## Appendix: Inversion of Fermi functions and the chemical potential of an inversion layer

**Result.** For $\nu>0$ and real $x$ define

$$f_\nu(e^x)=\frac1{\Gamma(\nu)}\int_0^\infty\frac{t^{\nu-1}\,dt}{e^{t-x}+1}.$$

For $x>0$, put $t=x\pm s$ on the two sides of $t=x$ and use $1/(e^{-s}+1)=1-1/(e^s+1)$:

$$f_\nu(e^x)=\frac{x^\nu}{\Gamma(\nu+1)}+\frac1{\Gamma(\nu)}\left[\int_0^\infty\frac{(x+s)^{\nu-1}}{e^s+1}ds-\int_0^x\frac{(x-s)^{\nu-1}}{e^s+1}ds\right].$$

Let $\nu$ be a positive integer. Extending the last integral to infinity is compensated by the term $(-1)^{\nu-1}f_\nu(e^{-x})$. In the difference of the binomials the odd powers of $s$ survive, and $\int_0^\infty s^{2k-1}/(e^s+1)\,ds=\Gamma(2k)\,\eta(2k)$. Hence

$$f_\nu(e^x)=2\sum_{k=0}^{\lfloor\nu/2\rfloor}\frac{\eta(2k)\,x^{\nu-2k}}{\Gamma(\nu+1-2k)}+(-1)^{\nu-1}f_\nu(e^{-x}),$$

with $\eta(0)=\tfrac12$, $\eta(2)=\pi^2/12$, $\eta(4)=7\pi^4/720$.

For non-integer $\nu$, Taylor expansion of the powers for $s<x/2$ gives the same sum, now unending, as an asymptotic series for $x\to\infty$. It diverges, because $1/|\Gamma(\nu+1-2k)|=\Gamma(2k-\nu)\,|\sin\pi\nu|/\pi$ grows factorially. Terms of order $e^{-x}$ lie below all its powers and are not fixed by it.

**Model.** An inversion layer of the silicon type has one parabolic, isotropic subband, spin degeneracy 2, an assumed mass of 0.2 electron masses and an assumed valley degeneracy $g_v=$ 2. The temperature is 77 K and the sheet density $N$ is 5 × 10¹² cm⁻². With $\mu$ measured from the subband edge and $x=\mu/k_BT$,

$$N=D\,k_BT\,f_1(e^x),\qquad D=\frac{g_v m}{\pi\hbar^2}.$$

Set $E_F=N/D$ and $y=E_F/k_BT$. The case $\nu=1$ reads $y=x+\ln(1+e^{-x})$. Since $e^x=e^y-1$,

$$\mu=E_F-\delta,\qquad \delta=-k_BT\ln(1-e^{-y}).$$

**Question.** How does $\mu$ respond when $T$, $N$ or $g_v$ is doubled, the other parameters being fixed?

**Reasoning.** The power series contributes $E_F$, which is independent of $T$. The factor $-\ln(1-e^{-y})$ is positive and falls as $y$ grows.

- *Doubled $T$:* $E_F$ stays and $y$ halves, so $\delta$ grows and $\mu$ falls. To leading order in $e^{-y/2}$, $\delta$ is multiplied by $2e^{y/2}$, here 19.1.
- *Doubled $N$:* $E_F$ and $y$ double, so $\delta$ shrinks. Thus $\mu$ rises by more than the original $E_F$.
- *Doubled $g_v$:* $E_F$ and $y$ halve, so $\delta$ grows. Thus $\mu$ falls by more than $E_F/2$.

**Calculation.** Initially $E_F=$ 29.924 meV, $y=$ 4.51 and $\delta=$ 0.073 meV. The full formula gives these changes:

| Doubled | Change of $E_F$ (meV) | New $\delta$ (meV) | Change of $\mu$ (meV) |
|---|---:|---:|---:|
| $T$ | 0 | 1.470 | -1.397 |
| $N$ | 29.924 | 0.00080 | 29.996 |
| $g_v$ | -14.962 | 0.735 | -15.624 |

Doubling $T$ multiplies $\delta$ by 20.0, against the leading estimate of 19.1. Doubling $T$ and doubling $g_v$ give the same $y$, so the new $\delta$ in the first case is twice that in the second. The three signs agree with the reasoning.

Temperature $T$ is varied in the plot of $\mu$, with the mass held at 0.2 electron masses; the middle curve has $N=$ 5 × 10¹² cm⁻² and $g_v=$ 2, and each of the other two has one of these doubled. Every curve falls as $T$ rises, most weakly for doubled $N$ and most strongly for doubled $g_v$. At each temperature shown, doubling $N$ raises $\mu$ and doubling $g_v$ lowers it.

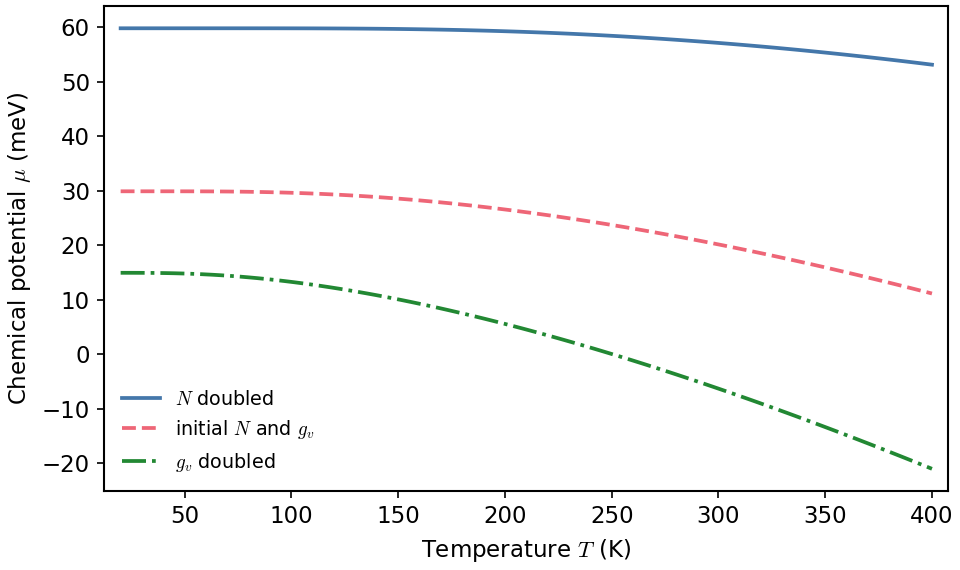

